# How to read electron speed from a band plot

A band plot shows energy against momentum, but its slope gives a third quantity: how fast an electron wave packet travels. The component of its velocity along the plotted line is

$$v_g=\frac{1}{\hbar}\frac{dE}{dk}.$$

The example is a pair of graphene layers twisted by about one degree, in a continuum model without interactions between electrons.

**Start with the units.** Momentum is divided by $k_\theta$, the separation of the two layers' Dirac points, and energy by $\hbar v k_\theta$, where $v$ is the electron speed in a single graphene layer. The slope in axis units is therefore $v_g/v$. A slope of 1 would mean the full single-layer speed.

**Then identify the curves.** The parameter $\kappa$ compares tunnelling where like atoms face each other with tunnelling where unlike atoms do. The parameter $a$ is the unlike-atom tunnelling energy in the plot's energy unit. In each case $a$ is set so that the velocity vanishes at the Dirac points. Real samples lie between these two values of $\kappa$.

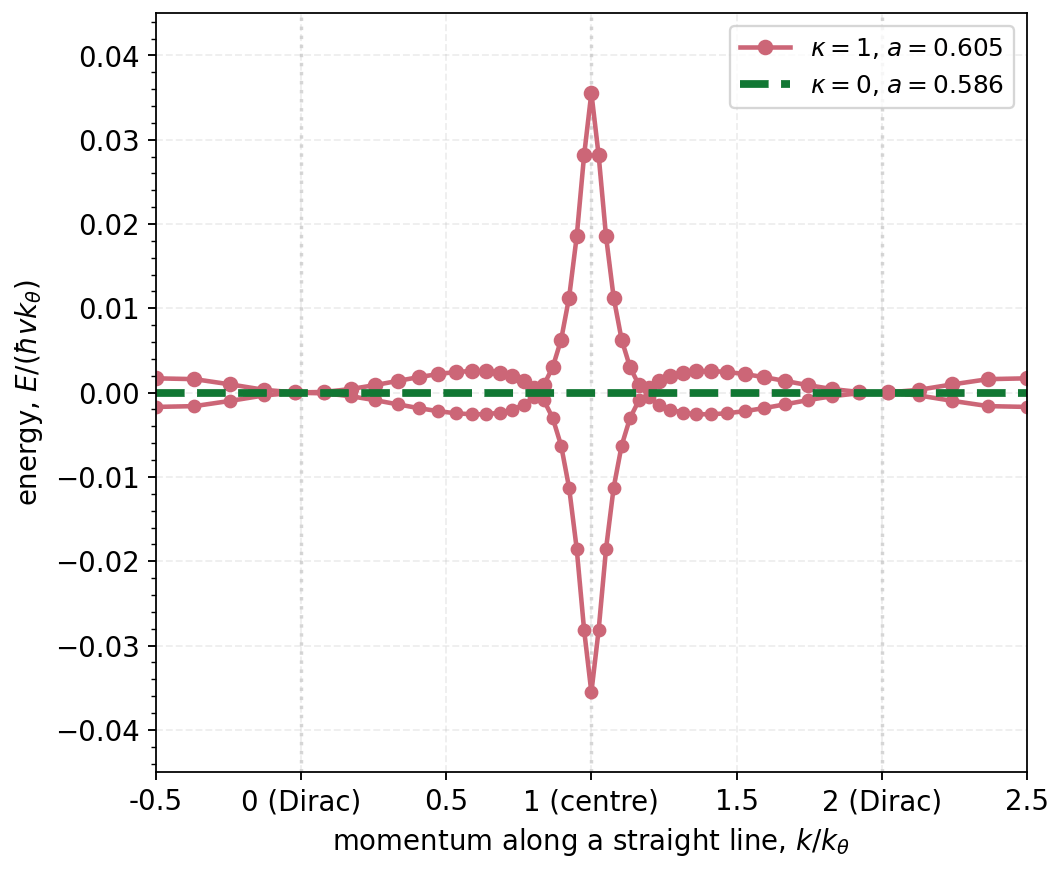

**Measure a steep part.** Follow the upper salmon curve up the left side of the central peak. Mark where it passes 0.01 and where it passes 0.03. The horizontal distance between the marks is about 0.06, so

$$\frac{v_g}{v}\approx\frac{0.03-0.01}{0.06}\approx 0.3.$$

With $v\approx10^6$ m/s, that is roughly $3\times10^5$ m/s. A band tuned to have zero velocity at its Dirac points still carries electrons at about a third of graphene's speed elsewhere.

**Measure a shallow part.** Now take the low hump between the left Dirac point and the peak. Use its rise from momentum 0.1 to its top near 0.6. Read the height and divide by 0.5. Your answer should be below one per cent of $v$, dozens of times slower than on the peak's flank, along the same drawn curve.

**Use the signs.** Cross to the right side of the upper peak: the slope is now negative, so the packet travels through the layers in the opposite direction to one on the left side. On the lower salmon curve, both directions are reversed.

**Choose your interval with care.** Near momentum 0.81 the two salmon bands cross at zero energy. The crossing falls between calculated points, and the plot joins the higher energies to each other, so it looks like a near miss. Follow the upper points down from the hump, though, and they run smoothly into the lower points beyond. A slope taken along the upper curve across that spot would mix the fall of one branch with the rise of the other. The interval on the peak's flank avoids this.

**Compare the two cases.** Apply the same method to the green dashed line and you get zero at every momentum. Both cases have motionless electrons at the Dirac points, so that condition alone doesn't make a band flat. What separates them is the like-atom tunnelling, absent at $\kappa=0$: with it switched on, fast electrons appear around the centre.